## Edge-roughness damping of coherent grating orders

A binary grating of pitch $p$ lies in the plane $z=0$, with its lines along $y$. In the thin scalar model it multiplies the incident field by an amplitude $t(x,y)$, equal to $t_r$ on a line and $t_g$ in a gap. Write $\Delta=t_r-t_g$. The incident wave has unit amplitude and lies in the $xz$ plane. Order $m$ has the tangential wave number of the incident wave plus
$$q_m=\frac{2\pi m}{p},$$
and its amplitude $A_m$ is the average of $t\,e^{-iq_mx}$ over the illuminated area.

The area is divided into $S$ equal cells, each one period wide and one segment long in $y$. Within a cell the two edges are straight. Measured from the nominal line centre, they lie at
$$a=-\frac w2+u,\qquad b=\frac w2+v,$$
where $w$ is the nominal line width. The displacements $u$ and $v$ are Gaussian with mean zero and standard deviation $\sigma$ on each edge, unless a problem states otherwise. Angle brackets denote the average over the displacements. A line contributes the oriented integral from $a$ to $b$, which defines the model for every value of the Gaussian variables.

### Problem 1. From edge positions to order amplitudes

Express $A_m$ through the displacements, for $m\neq0$ and for $m=0$. Find the amplitudes $A_m^{(0)}$ of the smooth grating.

**Solution.** Nominal line centres lie at integer multiples of $p$, where $e^{-iq_mx}=1$. Every cell can therefore be evaluated with its own line centre as origin, and $A_m$ is the mean of the cell amplitudes $C_m$:
$$A_m=\frac1S\sum_{s=1}^{S}C_m(u_s,v_s).$$

For $m\ne0$ the uniform background $t_g$ integrates to zero over a period. The line gives
$$C_m=\frac{\Delta}{p}\int_a^b e^{-iq_mx}\,dx=\frac{\Delta}{iq_mp}\left(e^{-iq_ma}-e^{-iq_mb}\right).$$
With $q_mp=2\pi m$ and $q_mw/2=\pi mw/p$ this becomes
$$C_m=\frac{\Delta}{2\pi i m}\left(e^{i\pi mw/p}e^{-iq_mu}-e^{-i\pi mw/p}e^{-iq_mv}\right).$$

For $m=0$ the exponential equals one, and
$$C_0=t_g+\Delta\,\frac{w+v-u}{p}.$$

Setting $u=v=0$ gives the smooth grating:
$$A_m^{(0)}=\Delta\,\frac{\sin(\pi mw/p)}{\pi m}\quad(m\neq0),\qquad A_0^{(0)}=t_g+\Delta\,\frac wp .$$

A displacement enters a nonzero order through a phase factor, but it enters the zero order linearly.

### Problem 2. The average phase factor of one edge

Calculate $G(q)=\langle e^{-iqu}\rangle$ for a Gaussian displacement with mean zero and standard deviation $\sigma$.

**Solution.** The probability density is
$$g(u)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-u^2/(2\sigma^2)},\qquad u\,g(u)=-\sigma^2g'(u).$$
Differentiate $G$ with respect to $q$, insert this relation and integrate by parts. The boundary terms vanish because $g$ does so at infinity:
$$G'(q)=-i\int_{-\infty}^{\infty}u\,g\,e^{-iqu}\,du=i\sigma^2\int_{-\infty}^{\infty}g'\,e^{-iqu}\,du=i\sigma^2(iq)\,G(q)=-q\sigma^2G(q).$$
Normalisation of $g$ requires $G(0)=1$, so
$$G(q)=e^{-q^2\sigma^2/2}.$$

The average is real and positive: the symmetric displacements reduce the magnitude of the edge contribution and leave its phase unchanged.

### Problem 3. Mean amplitude and coherent intensity

Define the coherent intensity as $I_m^{\rm coh}=|\langle A_m\rangle|^2$, in units of the squared incident amplitude. Find $\langle A_m\rangle$ and $I_m^{\rm coh}$. Decide whether correlations between edges affect them.

**Solution.** For $m\neq0$, the cell amplitude is a sum of two terms, each containing one displacement. Both averages equal $G(q_m)$, which can be taken outside the bracket:
$$\langle A_m\rangle=\frac{\Delta}{2\pi i m}\left(e^{i\pi mw/p}-e^{-i\pi mw/p}\right)G(q_m)=A_m^{(0)}\exp\left[-\frac12\left(\frac{2\pi m\sigma}{p}\right)^2\right].$$
Squaring the magnitude doubles the exponent:
$$I_m^{\rm coh}=\left|A_m^{(0)}\right|^2\exp\left[-\left(\frac{2\pi m\sigma}{p}\right)^2\right].$$

For $m=0$, the means of $u$ and $v$ vanish, so
$$\langle A_0\rangle=t_g+\Delta\,\frac wp=A_0^{(0)}.$$
The mean zero-order amplitude and its coherent intensity are unchanged.

No product of different displacements has been averaged. The results therefore hold for any correlation between the two edges of a line, between lines, or along a line. A line that shifts rigidly, with $u=v$, and a line whose edges move independently have the same mean amplitudes if $\sigma$ is the same.

### Problem 4. Edges of unequal roughness

Let the left and right edges have standard deviations $\sigma_L$ and $\sigma_R$. Find the coherent intensity for $m\neq0$, and show what happens to an order that is absent from the smooth grating.

**Solution.** Let $D_L=e^{-q_m^2\sigma_L^2/2}$ and $D_R=e^{-q_m^2\sigma_R^2/2}$. The mean amplitude is now
$$\langle A_m\rangle=\frac{\Delta}{2\pi i m}\left(D_Le^{i\pi mw/p}-D_Re^{-i\pi mw/p}\right).$$
Its squared magnitude contains $D_L^2+D_R^2-2D_LD_R\cos(2\pi mw/p)$. Using $1-\cos2\alpha=2\sin^2\alpha$,
$$I_m^{\rm coh}=\frac{|\Delta|^2}{4\pi^2m^2}\left[(D_L-D_R)^2+4D_LD_R\sin^2\frac{\pi mw}{p}\right].$$

If $\sigma_L=\sigma_R$, the first term vanishes and the result of Problem 3 returns. If $\sin(\pi mw/p)=0$, the smooth grating has no order $m$, but the first term remains when the edges differ and $\Delta\neq0$. Unequal roughness then creates a coherent order, which no damping factor applied to the smooth intensity can describe. The common factor of Problem 3 thus rests on equal $\sigma$ at both edges.

### Problem 5. Coherent intensity and mean intensity

Return to equal $\sigma$ and let all $2S$ displacements be independent. Find $\langle|A_m|^2\rangle$, the mean intensity in the exact direction of order $m$, and compare it with $I_m^{\rm coh}$.

**Solution.** For any complex random amplitude,
$$\langle|A_m|^2\rangle=|\langle A_m\rangle|^2+\left\langle|A_m-\langle A_m\rangle|^2\right\rangle.$$
The last term is the variance. Since the $S$ cells are independent, the variance of their mean is the variance of one cell divided by $S$.

A phase factor has unit magnitude, so the variance of $e^{-iq_mu}$ is $1-|G(q_m)|^2=1-e^{-q_m^2\sigma^2}$. The two independent edges contribute equally. For $m\neq0$,
$$\langle|A_m|^2\rangle=I_m^{\rm coh}+\frac{|\Delta|^2}{2\pi^2m^2S}\left(1-e^{-q_m^2\sigma^2}\right).$$

For $m=0$, the variance of $v-u$ is $2\sigma^2$, and
$$\langle|A_0|^2\rangle=\left|A_0^{(0)}\right|^2+\frac{2|\Delta|^2\sigma^2}{p^2S}.$$
This is also the limit of the previous variance as $m\to0$, with $m$ treated as a continuous variable.

The added terms are the diffuse background in the order direction. They vanish as $S\to\infty$, while the coherent terms do not depend on $S$. At finite $S$ the mean zero-order *intensity* exceeds its smooth value if $\sigma$ and $\Delta$ are nonzero, although the mean zero-order *amplitude* is unchanged.

For an order with $\sin(\pi mw/p)\neq0$ and $\Delta\ne0$, the ratio of diffuse to coherent intensity is
$$r_m=\frac{e^{q_m^2\sigma^2}-1}{2S\sin^2(\pi mw/p)}.$$
The optical contrast $\Delta$ cancels.

### Problem 6. Roughness from two orders

Readings $J_1$ and $J_2$ are proportional to the coherent intensities of orders with $|m|=1$ and $|m|=2$, with the same constant of proportionality. Let $0<w<p/2$. Express $\sigma$ through $\rho=J_2/J_1$. Then find the width $w_{\rm eq}$ of a smooth grating that has the same ratio.

**Solution.** The smooth amplitudes obey
$$\left|\frac{A_2^{(0)}}{A_1^{(0)}}\right|^2=\left[\frac{\sin(2\pi w/p)}{2\sin(\pi w/p)}\right]^2=\cos^2\frac{\pi w}{p}.$$
Intensities of orders $m$ and $-m$ are equal in this model, so the signs of the orders do not matter. The damping exponents differ by the factor $m^2$, and their difference contains $4-1=3$:
$$\rho=\cos^2\left(\frac{\pi w}{p}\right)\exp\left[-3\left(\frac{2\pi\sigma}{p}\right)^2\right].$$
Solving for $\sigma$ gives
$$\sigma=\frac{p}{2\pi}\sqrt{\frac13\ln\frac{\cos^2(\pi w/p)}{\rho}}.$$

A smooth grating has $\rho=\cos^2(\pi w_{\rm eq}/p)$. On the branch $0<w_{\rm eq}<p/2$,
$$w_{\rm eq}=\frac p\pi\arccos\sqrt\rho .$$
The cosine decreases on this branch, so $w_{\rm eq}>w$ for $\sigma>0$. This single ratio cannot distinguish roughness from a wider smooth line; $w$ must be known independently. If the width inserted in the formula for $\sigma$ exceeds $w_{\rm eq}$, the logarithm is negative and no real $\sigma$ results.

### Problem 7. A silicon nitride grating

A silicon nitride grating has a pitch of 600 nm and an edge roughness of 8 nm, taken as the standard deviation of each edge. It is illuminated at a vacuum wavelength $\lambda$ of 405 nm, with air, taken to have refractive index one, on the incident and exit sides. Treat it as a thin scalar grating with nonzero $\Delta$, an assumed line width of 240 nm and an assumed number of 10000 independent cells.

(a) Choose the incidence angle $\theta_i$ with $\sin\theta_i=\lambda/p$ and find the propagating orders.  
(b) Find the damping and the diffuse-to-coherent ratio of the nonzero propagating orders.  
(c) Find how an assumed width error of 0.2 nm, with the width taken too large, changes the roughness inferred from the two-order ratio.

**Solution.** (a) The grating equation is
$$\sin\theta_m=\sin\theta_i+\frac{m\lambda}{p}=(1+m)\frac\lambda p .$$
Here $\lambda/p=$ 0.675, so $\theta_i=$ 42.5°. Propagation requires $|\sin\theta_m|<1$. Orders $0$, $-1$ and $-2$ satisfy this. For $m=1$ and $m=-3$ the magnitude is already 1.35, and it is larger for orders further out. Both orders needed in Problem 6 are therefore available at one incidence angle.

(b) The dimensionless roughness of the first order is $2\pi\sigma/p=$ 0.0838. Problems 3 and 5 give:

| Order | Amplitude factor | Coherent intensity factor | Intensity loss (%) | Diffuse-to-coherent ratio |
|---|---|---|---|---|
| $-1$ | 0.99650 | 0.99301 | 0.699 | 3.89 × 10⁻⁷ |
| $-2$ | 0.98606 | 0.97232 | 2.77 | 4.12 × 10⁻⁶ |

The mean amplitude of order $0$ has the factor 1. The damping factors contain neither the wavelength nor $\Delta$. The last column also depends on the assumed width and cell number.

(c) For the assumed width, the coherent intensity ratio is $\rho=$ 0.09350. Inserting this ratio and the correct width in the formula of Problem 6 returns 8.00 nm. With the width too large by 0.2 nm, the same formula gives 6.66 nm.

The equivalent smooth width exceeds the true width by
$$w_{\rm eq}-w=\text{0.650 nm}.$$
In this model, a width error of less than one nanometre can thus hide the entire roughness signal in the two-order ratio. The damping law converts the ratio into $\sigma$ when the line width is known to a small fraction of this difference.

The inferred roughness falls ever more steeply towards zero as the inserted width approaches $w_{\rm eq}$, and it exceeds the true value when the inserted width is too small. The curve shows $\sigma$ from the formula of Problem 6 against the width error, positive for a width taken too large. The pitch of 600 nm, the true width of 240 nm and the ratio $\rho$ produced by a true roughness of 8 nm are held fixed.

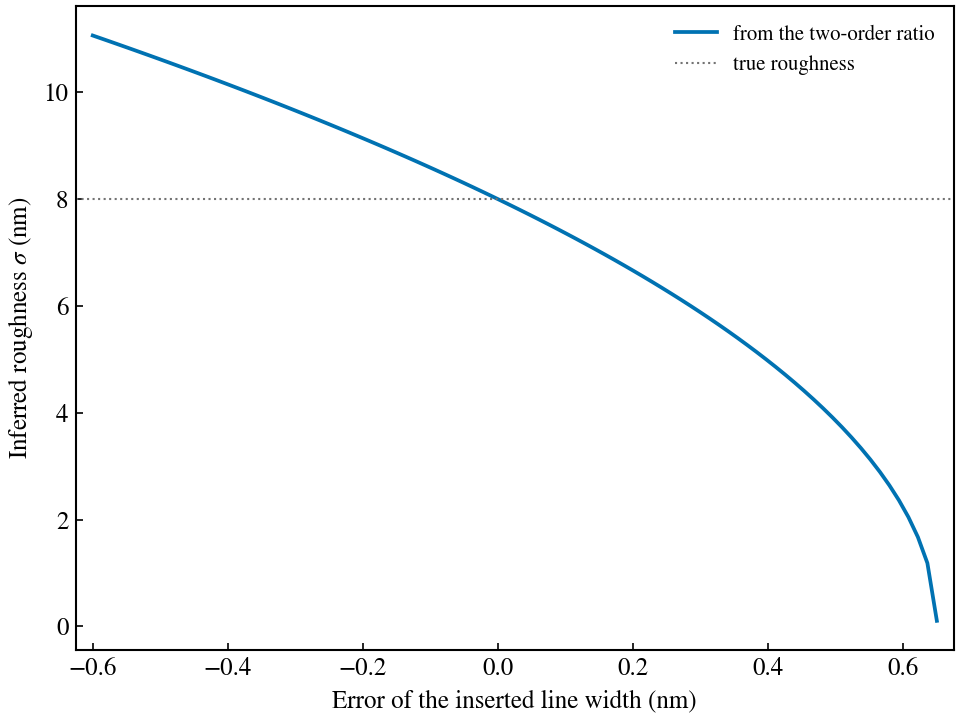

